\section*{Suppressor overshoot during competitive displacement}

\subsection*{Statement}

A fresh copper seed is immersed at $t=0$ in a bath containing PEG, chloride and SPS. In the model each surface site is vacant, suppressed (covered by PEG--Cl) or accelerated (covered by the adsorbate from SPS). The site fractions are $v$, $\theta_s$ and $\theta_a$, with $v+\theta_s+\theta_a=1$. The premises are:
\begin{itemize}
\item all sites are vacant at $t=0$, and the number of sites is constant;
\item suppressor fills vacant sites with the constant rate coefficient $s>0$ and does not desorb;
\item accelerator takes vacant and suppressed sites with the same constant rate coefficient $a>0$ and is not lost again.
\end{itemize}
Both coefficients are first-order, in inverse seconds, and contain the bath concentrations. The suppressor coverage is then
\begin{equation}
\theta_s(t)=e^{-at}\left(1-e^{-st}\right).
\label{eq:theta}
\end{equation}
It rises from zero, passes through one maximum and returns to zero. The maximum lies at
\begin{equation}
t_m=\frac{1}{s}\ln\left(1+\frac{s}{a}\right),
\qquad
\theta_m=\frac{s}{a+s}\left(1+\frac{s}{a}\right)^{-a/s}.
\label{eq:peak}
\end{equation}
The overshoot is this passage above the final value, which is zero.

The inverse statement is as follows. Let $\theta_1=\theta_s(\tau)$ and $\theta_2=\theta_s(2\tau)$ be known for one spacing $\tau>0$. Then
\begin{equation}
a=-\frac{\ln A}{\tau},\qquad s=\frac{1}{\tau}\ln\frac{A}{B},
\label{eq:inverse}
\end{equation}
where
\begin{equation}
A=\frac12\left(\frac{\theta_2}{\theta_1}+\theta_1\right),\qquad
B=\frac12\left(\frac{\theta_2}{\theta_1}-\theta_1\right).
\label{eq:AB}
\end{equation}
Positive rate coefficients exist for a pair of coverages with $0<\theta_1<1$ if and only if
\begin{equation}
\theta_1^2<\theta_2<\theta_1(2-\theta_1),
\label{eq:window}
\end{equation}
and they are then unique.

\subsection*{Proof of the coverage law and its maximum}

The premises give the balances
\begin{equation}
\dot v=-(a+s)v,\qquad \dot\theta_s=sv-a\theta_s,\qquad
\dot\theta_a=a(v+\theta_s).
\label{eq:rates}
\end{equation}
The first has the solution $v=e^{-(a+s)t}$. Adding the first two gives $d(v+\theta_s)/dt=-a(v+\theta_s)$, because the filling of a vacancy by suppressor leaves the sum unchanged. Hence $v+\theta_s=e^{-at}$. Subtracting $v$ yields \eqref{eq:theta}.

Differentiation gives
\begin{equation}
\dot\theta_s=e^{-at}\left[(a+s)e^{-st}-a\right].
\label{eq:slope}
\end{equation}
The bracket equals $s>0$ at $t=0$, decreases strictly and tends to $-a<0$. It therefore has one zero, at $e^{st_m}=1+s/a$, where the slope changes from positive to negative. This is the time in \eqref{eq:peak}. There $1-e^{-st_m}=s/(a+s)$ and $e^{-at_m}=(1+s/a)^{-a/s}$, whose product is $\theta_m$. At the maximum the gain $sv$ equals the loss $a\theta_s$.

The height depends on $r=s/a$ alone, and
\begin{equation}
\frac{d\ln\theta_m}{d\ln r}=\frac{\ln(1+r)}{r}=a\,t_m>0.
\label{eq:height}
\end{equation}
It rises from 0 for $r\to0$ to 1 for $r\to\infty$. A measured height thus fixes the ratio of the coefficients, and the time of the maximum then fixes their scale through $a=\ln(1+r)/(r\,t_m)$.

\subsection*{Proof of the inversion}

Set $A=e^{-a\tau}$ and $B=e^{-(a+s)\tau}$. Equation \eqref{eq:theta} at the two times reads
\begin{equation}
\theta_1=A-B,\qquad \theta_2=A^2-B^2=\theta_1(A+B).
\label{eq:pair}
\end{equation}
The difference $A-B$ is $\theta_1$, and the sum $A+B$ is $\theta_2/\theta_1$. Half their sum and half their difference give \eqref{eq:AB}, and logarithms give \eqref{eq:inverse}. Positive $a$ and $s$ require $0<B<A<1$. The condition $B>0$ is the left inequality in \eqref{eq:window}, $A<1$ is the right one, and $B<A$ is $\theta_1>0$.

The same two coverages predict a third. From $\theta_s(3\tau)=A^3-B^3$ and \eqref{eq:AB},
\begin{equation}
\theta_s(3\tau)=\frac{3\theta_2^2+\theta_1^4}{4\theta_1}.
\label{eq:third}
\end{equation}
A third reading therefore tests the model without any further parameter.

\subsection*{Problem}

The following data are made for this exercise. A surface signal from the suppressor is divided by its value for a full suppressor layer, which turns it into a coverage. Readings on a fresh copper seed are taken at multiples of $\tau=4$~s after immersion and rounded to three decimals:

\begin{center}
\begin{tabular}{ccc}
\hline
Time (s) & Symbol & Coverage reading\\
\hline
4 & $y_1$ & 0.655\\
8 & $y_2$ & 0.641\\
12 & $y_3$ & 0.543\\
\hline
\end{tabular}
\end{center}

Each reading has an independent random error of standard deviation $\sigma=0.005$, rounding included. The signal of the full layer has a relative standard uncertainty $u=1$~\%, which scales all readings by a common factor and is independent of the random errors. Find $a$ and $s$ from the first two readings, predict the maximum, state all standard uncertainties, and test the model with the third reading.

\subsection*{Solution: rate coefficients and maximum}

The readings replace the coverages in \eqref{eq:AB}. The window \eqref{eq:window} requires $y_2$ to lie between 0.429 and 0.881, which it does. The intermediate values are
\begin{equation}
A=0.8168,\qquad B=0.1618.
\end{equation}
Equation \eqref{eq:inverse} then gives
\begin{equation}
a=0.0506\ \mathrm{s^{-1}},\qquad
s=0.405\ \mathrm{s^{-1}},\qquad
\frac{s}{a}=8.00.
\end{equation}
From \eqref{eq:peak} the maximum follows as
\begin{equation}
t_m=5.429\ \mathrm{s},\qquad \theta_m=0.6754.
\end{equation}
It lies between the first two reading times and above both readings, so the largest number in the table is not the height of the overshoot.

The suppressor coverage climbs steeply to a maximum between the first two readings and then falls much more slowly. The curve is \eqref{eq:theta} with the inferred coefficients held at $a=0.0506\ \mathrm{s^{-1}}$ and $s=0.405\ \mathrm{s^{-1}}$, the points are the three readings, and the vertical line marks $t_m$. The curve passes through the first two readings by construction, whereas the third was not used to determine it.

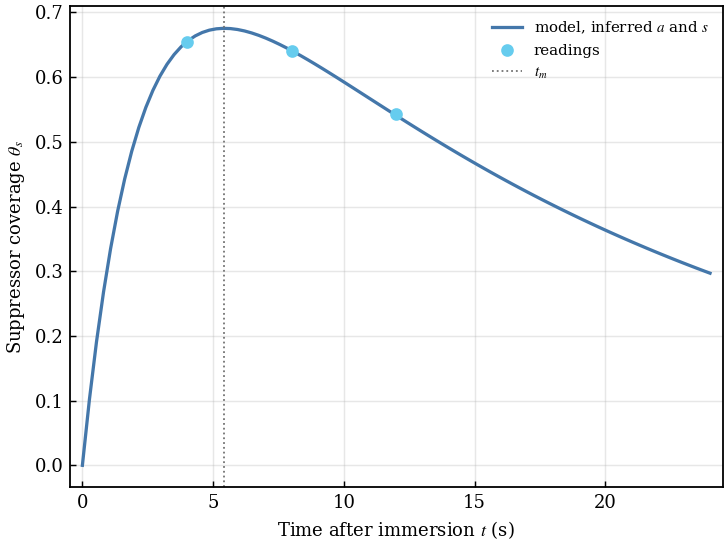

\subsection*{Solution: how random errors carry through}

All error formulas below are first order in the errors. For random errors the result is
\begin{equation}
\sigma_a=\frac{\sigma\sqrt{1+4B^2}}{2\tau A\,y_1},\qquad
\sigma_s=\frac{\sigma\sqrt{(A+B)^2+\tfrac14}}{\tau AB},
\label{eq:sigmas}
\end{equation}
with the covariance
\begin{equation}
C_{as}=\frac{\sigma^2\left[2B(A+B)+\tfrac12\right]}{2B\,y_1(\tau A)^2}.
\label{eq:cov}
\end{equation}

\textit{Proof.} The differentials of \eqref{eq:pair}, with readings in place of coverages, are $dy_1=dA-dB$ and $dy_2=2(A\,dA-B\,dB)$. Elimination of $dB$ and of $dA$ in turn gives
\begin{equation}
dA=\frac{1}{y_1}\left(\frac{dy_2}{2}-B\,dy_1\right),\qquad
dB=\frac{1}{y_1}\left(\frac{dy_2}{2}-A\,dy_1\right).
\end{equation}
Now $da=-dA/(\tau A)$ and $ds=(dA/A-dB/B)/\tau$. With $y_1=A-B$ these become
\begin{equation}
da=\frac{2B\,dy_1-dy_2}{2\tau A\,y_1},\qquad
ds=\frac{(A+B)\,dy_1-\tfrac12dy_2}{\tau AB}.
\label{eq:dads}
\end{equation}
For independent errors of equal variance, the squares of the two coefficients add to the variances, and the products of corresponding coefficients add to the covariance. This proves \eqref{eq:sigmas} and \eqref{eq:cov}.

The covariance is positive: a draw of errors that raises one inferred coefficient tends to raise the other. The correlation coefficient here is 0.71. It must be kept when the maximum is predicted. Differentiation of $t_m$ gives
\begin{equation}
dt_m=-\frac{da}{a(a+s)}-\left(t_m-\frac{1}{a+s}\right)\frac{ds}{s},
\label{eq:dtm}
\end{equation}
and \eqref{eq:height} gives
\begin{equation}
d\theta_m=a\,t_m\,\theta_m\left(\frac{ds}{s}-\frac{da}{a}\right).
\label{eq:dhm}
\end{equation}
The parenthesis in \eqref{eq:dtm} is positive, since
\begin{equation}
\ln(1+r)=\int_0^r\frac{dx}{1+x}>\frac{r}{1+r}.
\end{equation}
Write $c_a$ and $c_s$ for the factors of $da$ and $ds$ in \eqref{eq:dtm}. Then
\begin{equation}
\sigma_t^2=c_a^2\sigma_a^2+c_s^2\sigma_s^2+2c_ac_sC_{as},
\end{equation}
\begin{equation}
\sigma_\theta^2=(a\,t_m\,\theta_m)^2\left(
\frac{\sigma_a^2}{a^2}+\frac{\sigma_s^2}{s^2}-\frac{2C_{as}}{as}\right).
\end{equation}
Both factors in the first expression are negative, so the positive covariance enlarges the error of the time. In the second expression it reduces the error of the height. The result for the height, $\sigma_\theta=0.0036$, is smaller than the error $\sigma$ of a single reading.

\subsection*{Solution: how the scale error carries through}

Let every reading be $(1+\varepsilon)$ times the coverage, with a small unknown $\varepsilon$. The shifts of the inferred coefficients, inferred minus true, are
\begin{equation}
\delta a=-\frac{\varepsilon}{2\tau}\left(1-e^{-s\tau}\right),\qquad
\delta s=\frac{\varepsilon}{\tau}\sinh(s\tau).
\label{eq:scale}
\end{equation}

\textit{Proof.} Put $dy_1=\varepsilon y_1$ and $dy_2=\varepsilon y_2=\varepsilon y_1(A+B)$ into \eqref{eq:dads}. The first formula gives $\delta a=-\varepsilon(A-B)/(2\tau A)$. The second gives $\delta s=\varepsilon(A^2-B^2)/(2\tau AB)$. Since $A/B=e^{s\tau}$, these are the expressions in \eqref{eq:scale}.

The two shifts have opposite signs. A signal scaled too high makes suppressor adsorption look faster and displacement look slower. Both changes raise the inferred height by \eqref{eq:dhm}. In \eqref{eq:dtm} they act against each other.

The table collects the results. The fourth column is the shift for $\varepsilon=+u$. The last column is the square root of the sum of the squares of the third and fourth, because the scale error is independent of the random errors.

\begin{center}
\begin{tabular}{lcccc}
\hline
Quantity & Value & Random & Scale & Total\\
\hline
$a$ (s$^{-1}$) & $0.0506$ & $0.0012$ & $-0.0010$ & $0.0016$\\
$s$ (s$^{-1}$) & $0.405$ & $0.010$ & $0.006$ & $0.012$\\
$t_m$ (s) & $5.429$ & $0.126$ & $-0.005$ & $0.127$\\
$\theta_m$ & $0.6754$ & $0.0036$ & $0.0065$ & $0.0074$\\
\hline
\end{tabular}
\end{center}

For both rate coefficients the random part exceeds the scale part. For the height the order is reversed: removing the calibration error of the full layer would lower the total uncertainty of $\theta_m$ more than removing the random errors would.

\subsection*{Solution: test with the third reading}

Equation \eqref{eq:third} predicts 0.5407 for the third reading. The residual $R$, reading minus prediction, is $0.0023$. Its standard deviation from random errors is
\begin{equation}
\sigma_R=\sigma\sqrt{1+\left[\tfrac32(A+B)\right]^2+(3AB)^2}=0.0091.
\label{eq:residual}
\end{equation}

\textit{Proof.} The derivatives of \eqref{eq:third} are $3y_2/(2y_1)=\tfrac32(A+B)$ with respect to $y_2$, and $\tfrac34(y_1^2-y_2^2/y_1^2)=-3AB$ with respect to $y_1$. The third reading contributes its own variance $\sigma^2$, and the three independent contributions add.

The residual is smaller in magnitude than $\sigma_R$. The three readings are therefore consistent with the model at the level of one standard deviation.

The residual is a weak test of the scale. In \eqref{eq:third} the part $3y_2^2/(4y_1)$ grows in proportion to $1+\varepsilon$, as the third reading does, while the part $y_1^3/4$ grows as $(1+\varepsilon)^3$. To first order the residual shifts by
\begin{equation}
\delta R=-\tfrac12\,\varepsilon\,y_1^3.
\end{equation}
For $\varepsilon=u$ this is $-0.0014$, smaller in magnitude than $\sigma_R$. Agreement of the third reading hence does not replace the calibration of the full layer.

\subsection*{Choice of the spacing}

Equation \eqref{eq:sigmas} also shows which spacing suits which coefficient. With the inferred $a$ and $s$ held fixed, $A$, $B$ and $y_1=A-B$ become functions of $\tau$, and each standard deviation can be minimised over spacings from 1 to 15~s. The first row below minimises $\sigma_s$, the last minimises $\sigma_a$, and the middle row is the spacing of the data.

\begin{center}
\begin{tabular}{ccc}
\hline
$\tau$ (s) & $\sigma_a$ (s$^{-1}$) & $\sigma_s$ (s$^{-1}$)\\
\hline
2.7 & 0.0022 & 0.0092\\
4.0 & 0.0012 & 0.0104\\
10.5 & 0.0007 & 0.0753\\
\hline
\end{tabular}
\end{center}

The suppressor coefficient calls for early readings, because its information sits in $B=e^{-(a+s)\tau}$, which decays faster than $A$. The accelerator coefficient calls for later ones, because $a$ acts through $e^{-a\tau}$, whose sensitivity to $a$ is $\tau e^{-a\tau}$ and grows until $\tau=1/a$. The spacing of the data lies between the two optima. Relative to it, moving to either optimum lowers the error of one coefficient and raises that of the other.